# Do the density bosons of a one-dimensional channel span the whole fermion Fock space?

## Question

My model is a semiconductor wire channel bent into a ring of circumference $L$. One spin-polarised subband is occupied, and the electrons are free. Near the right Fermi point I replace the dispersion by a straight line of slope $\hbar v$. I extend this line to all momenta and fill every level below the Fermi point.

The density waves of this branch, suitably normalised, obey boson commutation relations. I can therefore build states by acting with boson creation operators on the ground state of each particle number $N$. Why is no fermion state left out? How many boson states are there on each energy level? And which heat capacity follows, for instance at 1 K in a ring of 0.1 mm with an assumed velocity of 2 × 10⁵ m/s?

## Answer

The boson states form a basis of the fermion Fock space. On the $N$-particle ground state there are $p(m)$ of them at level $m$, where $p(m)$ is the number of partitions of $m$ and $p(0)=1$. In generating-function form, for $0<w<1$ and $z\neq0$,

$$\prod_{n\ge1}\left(1+z\,w^{n-1/2}\right)\left(1+\frac{w^{n-1/2}}{z}\right)=\frac{\sum_{N}z^N w^{N^2/2}}{\prod_{n\ge1}(1-w^n)},$$

where $N$ runs over all integers. For $L\to\infty$ at fixed $T$, the heat capacity per length of one chiral branch is

$$\frac{C}{L}=\frac{\pi k_B^2T}{6\hbar v}.$$

Route A counts states with the Jacobi triple product and uses the boson commutators. Route B turns the fermion states into symmetric polynomials and uses neither.

### Conventions

The boundary condition is chosen so that the chemical potential lies midway between two levels. Energies are measured from it. The levels carry half-integer labels $r$, with energies

$$E_r=\Delta\,r,\qquad \Delta=\frac{2\pi\hbar v}{L}.$$

The operators $c_r$ obey $\{c_r,c_s^\dagger\}=\delta_{rs}$ and $\{c_r,c_s\}=0$. In $|N\rangle$ all levels $r<N$ are filled and all others are empty. The Fock space $\mathcal F$ consists of the finite combinations of occupation states that differ from $|0\rangle$ in finitely many occupations. Occupation states are orthonormal. The integer $N$ counts particles at $r>0$ minus holes at $r<0$.

Relative to $|0\rangle$, the Hamiltonian is

$$H=\Delta\left[\sum_{r>0}r\,c_r^\dagger c_r+\sum_{r<0}|r|\,c_rc_r^\dagger\right].$$

The state $|N\rangle$ has $|N|$ particles, or $|N|$ holes, in the levels nearest to zero. Its energy is therefore $\Delta\sum_{n=1}^{|N|}(n-\tfrac12)=\Delta N^2/2$. "Level $m$" means energy $\Delta(N^2/2+m)$ at particle number $N$.

For every nonzero integer $n$, define the density mode

$$R_n=\sum_r c_{r-n}^\dagger c_r,\qquad R_{-n}=R_n^\dagger .$$

On a state in $\mathcal F$ this sum has finitely many nonzero terms, because deep levels are filled and high levels are empty. For $n>0$, $R_n$ lowers one fermion by $n$ levels and $R_n^\dagger$ raises one by $n$ levels.

## Route A: commutators and the triple product

### A1. The boson states are orthonormal

Let $n>0$ and let $l$ be any nonzero integer. The anticommutators give

$$[R_n,c_s^\dagger]=c_{s-n}^\dagger,\qquad [R_n,c_s]=-c_{s+n}.$$

Hence each term of $R_l$ obeys

$$[R_n,c_{s-l}^\dagger c_s]=c_{s-l-n}^\dagger c_s-c_{s-l}^\dagger c_{s+n}.$$

Apply this to a chosen state $\psi$ in $\mathcal F$. Terms of $R_l$ from sufficiently deep levels vanish on both $\psi$ and $R_n\psi$, so the sum may start at a deep level $s_0$. Renaming $s+n$ as $s$ in the second term makes the two sums cancel, except for $n$ terms:

$$[R_n,R_l]\psi=\sum_{s=s_0}^{s_0+n-1}c_{s-l-n}^\dagger c_s\,\psi .$$

All levels named here are filled in $\psi$ if $s_0$ is deep enough. For $l=-n$ each term is a number operator with value 1, and the sum is $n$. For $l\ne-n$ each term tries to put a fermion into another filled level and gives zero. Therefore

$$[R_n,R_l]=n\,\delta_{l,-n}.$$

The operators $b_n=R_n/\sqrt n$ with $n\ge1$ thus satisfy $[b_n,b_{n'}^\dagger]=\delta_{nn'}$ and $[b_n,b_{n'}]=0$. They also satisfy $b_n|N\rangle=0$, because no fermion in $|N\rangle$ has an empty level below it. It follows that the states

$$|N;m_1,m_2,\ldots\rangle=\prod_{n\ge1}\frac{(b_n^\dagger)^{m_n}}{\sqrt{m_n!}}|N\rangle,$$

with finitely many nonzero $m_n$, are orthonormal within each $N$. States of different $N$ are orthogonal because the density modes conserve $N$.

Since $b_n^\dagger$ raises the energy by $n\Delta$, such a state lies at level $m=\sum_n n\,m_n$. Choosing the $m_n$ is choosing a partition of $m$ in which the part $n$ occurs $m_n$ times. There are $p(m)$ choices, with generating function

$$P(w)=\sum_{m\ge0}p(m)w^m=\prod_{n\ge1}\frac1{1-w^n}.$$

It remains to show that the fermion space at the same $N$ and energy is no larger.

### A2. Counting the fermion states

Weight each occupation state by $z^N w^{H/\Delta}$. Every particle level contributes a factor $1+zw^{n-1/2}$ and every hole level a factor $1+w^{n-1/2}/z$. The sum over $\mathcal F$ is

$$Z(z,w)=\prod_{n\ge1}(1+zw^{n-1/2})(1+w^{n-1/2}/z)=\sum_N a_N(w)z^N .$$

The coefficient $a_N(w)$ lists the energies of the $N$-particle states. Replacing $z$ by $wz$ shifts the factors by one place:

$$Z(wz,w)=Z(z,w)\,\frac{1+w^{-1/2}/z}{1+zw^{1/2}}=\frac{Z(z,w)}{z\,w^{1/2}} .$$

Comparing powers of $z$ in $Z(z,w)=zw^{1/2}Z(wz,w)$ gives

$$a_N=w^{N-1/2}a_{N-1},\qquad\text{so}\qquad a_N=w^{N^2/2}a_0 .$$

### A3. Finding $a_0$

Set $z=i$ in the series. The terms with odd $N$ cancel in pairs $\pm N$. For $N=2M$ the term is $(-1)^M w^{2M^2}=(-1)^M(w^4)^{M^2/2}$. This is the series at $z=-1$ with $w^4$ in place of $w$, so

$$\frac{Z(i,w)}{a_0(w)}=\frac{Z(-1,w^4)}{a_0(w^4)} .$$

The products at these points are

$$Z(i,w)=\prod_{n\ge1}(1+w^{2n-1}),\qquad Z(-1,w^4)=\prod_{n\ge1}(1-w^{4n-2})^2 .$$

Using $1-w^{4n-2}=(1-w^{2n-1})(1+w^{2n-1})$ once in the square gives

$$\frac{a_0(w)}{a_0(w^4)}=\prod_{n\ge1}\frac1{(1-w^{2n-1})(1-w^{4n-2})} .$$

The exponents on the right are the positive integers not divisible by 4. The same product is $P(w)/P(w^4)$. Hence the ratio $a_0/P$ does not change when $w$ is replaced by $w^4$.

Repeating the replacement drives the argument to zero. There $P\to1$. Also $a_0\to1$, because $|0\rangle$ has energy zero and every other state with $N=0$ contains a particle and a hole, with energy at least $\Delta$. Therefore $a_0(w)=P(w)$, and

$$Z(z,w)=P(w)\sum_N z^N w^{N^2/2}.$$

This is the stated identity. The coefficient of $z^N w^{N^2/2+m}$ shows that the fermion space at level $m$ has dimension $p(m)$. By A1 it contains $p(m)$ orthonormal boson states, so these form a basis of it. Every occupation state lies on some level, and the boson states therefore span $\mathcal F$.

### A4. Heat capacity from the bosons

Set $z=1$ and $w=e^{-\epsilon}$ with $\epsilon=\Delta/(k_BT)$. Exchanging $N$ and $-N$ leaves the weights unchanged, so the mean of $N$ is zero at every temperature. The chemical potential stays at zero. From $U=-\Delta\,\partial_\epsilon\ln Z$ follows

$$C=k_B\,\epsilon^2\frac{\partial^2\ln Z}{\partial\epsilon^2}.$$

The bosons contribute

$$\frac{C_b}{k_B}=\sum_{n\ge1}f(\epsilon n),\qquad f(x)=\frac{x^2}{4\sinh^2(x/2)} .$$

The function $f$ falls monotonically from 1 at $x=0$. The sum therefore lies between $I/\epsilon-1$ and $I/\epsilon$, where

$$I=\int_0^\infty f\,dx=\sum_{k\ge1}k\int_0^\infty x^2e^{-kx}dx=\sum_{k\ge1}\frac2{k^2}=\frac{\pi^2}3 .$$

The sum over $N$ is treated by Poisson summation:

$$\sum_N e^{-\epsilon N^2/2}=\sqrt{\frac{2\pi}\epsilon}\;\sum_{k}e^{-2\pi^2k^2/\epsilon}.$$

For $\epsilon\to0$ the term $k=0$ remains in the second sum. The prefactor then contributes $k_B/2$ to $C$, which does not grow with $L$. After division by $L$, the limit $L\to\infty$ leaves

$$\frac CL=\lim_{L\to\infty}\frac{k_B\pi^2}{3\epsilon L}=\frac{\pi k_B^2T}{6\hbar v}.$$

## Route B: partitions and symmetric polynomials

### B1. Each fermion state is a partition

List the filled levels of an occupation state from the top down, $r_1>r_2>\cdots$. In $|N\rangle$ the list is $r_j=N-j+\tfrac12$. For another state with the same $N$, write

$$r_j=N-j+\tfrac12+\lambda_j .$$

Far down the list $\lambda_j=0$, because deep levels are filled and $N$ is the same. Since the $r_j$ decrease by at least 1 at each step, $\lambda_1\ge\lambda_2\ge\cdots\ge0$. The energy above $|N\rangle$ is $\Delta\sum_j\lambda_j$.

Conversely, every partition gives one allowed list. The fermion states at level $m$ are thus labelled by the partitions of $m$, and their number is $p(m)$. For $m=0,\ldots,5$ it is 1, 1, 2, 3, 5, 7.

Sorting all occupation states by $N$ and $m$ turns the fermion product $Z(z,w)$ into $\sum_N z^Nw^{N^2/2}\sum_m p(m)w^m$. This proves the generating-function identity a second time, without the shift in $z$.

The count alone does not show that density modes reach all these states. The next steps do.

### B2. Fermion states as polynomials

Fix $N$ and $m$, and choose an integer $M\ge m$ with $M\ge1$. A partition of $m$ has at most $m$ nonzero parts. So at every level up to $m$, all fermions below the top $M$ stay in place.

Let $X_i$ be the position of the $i$-th of the top $M$ fermions and $x_i=e^{2\pi iX_i/L}$, where the $i$ in the exponent is the imaginary unit. After removal of a common phase, their orbitals are $x^k$ with $k\ge0$, where $k=0$ is the lowest level occupied by these fermions in $|N\rangle$. Up to a common normalisation, the occupation state $\lambda$ becomes the determinant

$$D_\lambda=\det\left(x_i^{k_j}\right),\qquad k_j=\lambda_j+M-j .$$

For $\lambda=0$ this is the Vandermonde determinant $V=\prod_{i<j}(x_i-x_j)$. Every antisymmetric polynomial vanishes when $x_i=x_j$, hence is divisible by $V$, and the quotient is symmetric. The determinants $D_\lambda$ with $\sum_j\lambda_j=m$ form a basis of the antisymmetric polynomials of degree $m$ above that of $V$. The fermion space at level $m$ is therefore represented one-to-one by

$$V\times(\text{homogeneous symmetric polynomials of degree }m).$$

### B3. Density modes multiply by power sums

The operator $R_n^\dagger$ raises each fermion in turn by $n$ levels and adds the results. On the determinant this is multiplication by

$$p_n(x)=\sum_{i=1}^M x_i^n .$$

Here $p_n(x)$ with an argument $x$ is a power sum, while $p(m)$ remains the number of partitions.

The deeper fermions do not spoil this rule as long as the resulting level is at most $m$. A jump from below the top $M$ would leave a deep hole, and by B2 no state up to level $m$ has such a hole. The jump is therefore blocked. Consequently,

$$R_{n_1}^\dagger R_{n_2}^\dagger\cdots|N\rangle\;\longleftrightarrow\;p_{n_1}(x)\,p_{n_2}(x)\cdots V,\qquad n_1+n_2+\cdots=m .$$

### B4. Power sums generate all symmetric polynomials

Let $e_k$ be the elementary symmetric polynomials, defined by $E(t)=\prod_i(1+x_it)=\sum_k e_kt^k$. Taking the logarithmic derivative gives

$$t\,E'(t)=E(t)\sum_i\frac{x_it}{1+x_it}=E(t)\sum_{n\ge1}(-1)^{n-1}p_n(x)\,t^n .$$

The coefficient of $t^k$ is Newton's identity,

$$k\,e_k=\sum_{n=1}^k(-1)^{n-1}e_{k-n}\,p_n(x).$$

Starting from $e_0=1$, it expresses each $e_k$ in turn as a polynomial in the power sums. By the fundamental theorem of symmetric polynomials, every symmetric polynomial is a polynomial in the $e_k$, and hence in the power sums.

At degree $m$, the products $p_{n_1}(x)p_{n_2}(x)\cdots$ therefore span the whole space. They are labelled by the partitions of $m$, so there are $p(m)$ of them, which equals the dimension found in B1. A spanning set with as many members as the dimension is a basis.

Translated back by B3, the products of $R_n^\dagger$ on $|N\rangle$ form a basis of level $m$. Since $R_n^\dagger=\sqrt n\,b_n^\dagger$, these are the boson states of the question up to nonzero factors. This holds for all $N$ and $m$, so the boson states span $\mathcal F$.

**Level 2 as an example.** Let $|2\rangle_\lambda$ denote the state with the top fermion raised by two levels, and $|1,1\rangle_\lambda$ the state with the top two fermions each raised by one. With $M=2$,

$$(x_1+x_2)^2V=D_{(2)}+D_{(1,1)},\qquad (x_1^2+x_2^2)V=D_{(2)}-D_{(1,1)} .$$

Solving for the fermion states gives

$$|2\rangle_\lambda=\tfrac12\left(R_1^{\dagger2}+R_2^\dagger\right)|N\rangle,\qquad |1,1\rangle_\lambda=\tfrac12\left(R_1^{\dagger2}-R_2^\dagger\right)|N\rangle .$$

### B5. Heat capacity from the fermions

At zero chemical potential, particles and holes have the same energies $\Delta(n-\tfrac12)$ and independent Fermi occupations. The energy is

$$U=2\Delta\sum_{n\ge1}\frac{n-\frac12}{e^{\epsilon(n-1/2)}+1}.$$

Its temperature derivative is

$$\frac C{k_B}=2\sum_{n\ge1}g\left(\epsilon(n-\tfrac12)\right),\qquad g(x)=\frac{x^2}{4\cosh^2(x/2)} .$$

Both $g$ and its derivative are integrable on the half-line, so $\epsilon$ times the sum over $g$ tends to the integral of $g$ as $\epsilon\to0$. Expansion in powers of $e^{-x}$ gives

$$\int_0^\infty g\,dx=\sum_{k\ge1}(-1)^{k-1}\frac2{k^2}=\frac{\pi^2}6 .$$

With the factor 2 for particles and holes, $\epsilon\,C/k_B\to\pi^2/3$. Inserting $\epsilon=2\pi\hbar v/(Lk_BT)$ again yields $C/L=\pi k_B^2T/(6\hbar v)$.

## The ring in the question

For the model ring, the level spacing is $\Delta=$ 0.00827 meV and $\epsilon=$ 0.0960. The limiting formula gives

- per length and branch: 4.73 × 10⁻¹⁸ J/(K m);
- for one branch of this ring: 4.73 × 10⁻²² J/K, or 34.27 $k_B$;
- for the right and left branches together: 9.46 × 10⁻²² J/K, since the left branch is the mirror image of the right one.

The level sums can also be evaluated at this finite $\epsilon$, for one branch:

| Contribution | $C/k_B$ |
|---|---|
| Bosons at fixed $N$ | 33.77 |
| Sum over $N$ | 0.5000 |
| Bosons and sum over $N$ together | 34.27 |
| Fermion particles and holes | 34.27 |

The last two rows agree, as the identity requires. The sum over $N$ belongs to the count: without it, the boson value at this length falls short of the fermion value.

The gap between the fermion curve and the curve for bosons at fixed $N$ settles at $k_B/2$ as the temperature rises, which is the contribution of the sum over $N$. Plotted is the heat capacity of one branch against temperature, for the ring of 0.1 mm with $v=$ 2 × 10⁵ m/s. On cooling, the fermion curve first rises above the straight line of the limiting formula and then drops below it.

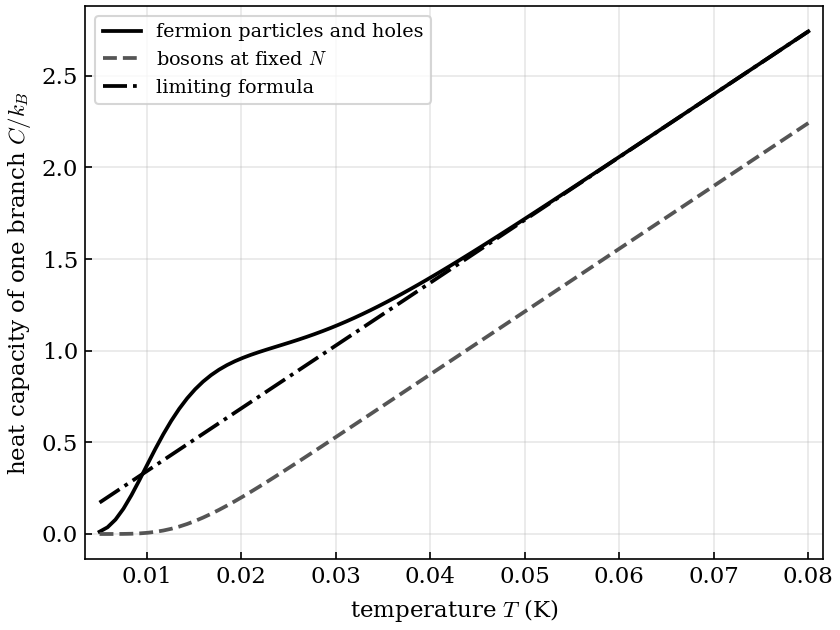

## What each route assumes

**Both routes** assume one chiral branch of fermions with levels unbounded in both directions, and states that differ from the filled sea in finitely many occupations. Completeness itself does not need the linear dispersion: $m$ can be defined as the total number of upward steps from $|N\rangle$, whatever the energies are. The linear dispersion makes all states with the same $N$ and $m$ degenerate. The heat capacity further assumes free electrons, thermal equilibrium, zero chemical potential midway between two levels, and $L\to\infty$ at fixed $T$.

**Route A** uses the anticommutators and the filled sea to obtain the commutators, and the inner product to obtain orthonormality. It needs $0<w<1$ for the convergence of the products. In return it gives an orthonormal basis. Its heat capacity uses Bose sums, together with the sum over $N$.

**Route B** uses the fundamental theorem of symmetric polynomials and the fact that excitations at level $m$ reach at most $m$ fermions deep. It needs no commutator between raising and lowering modes and no inner product. It therefore proves that the boson states are a basis, but leaves their orthogonality to Route A. Its heat capacity uses Fermi occupations and does not rely on the boson basis.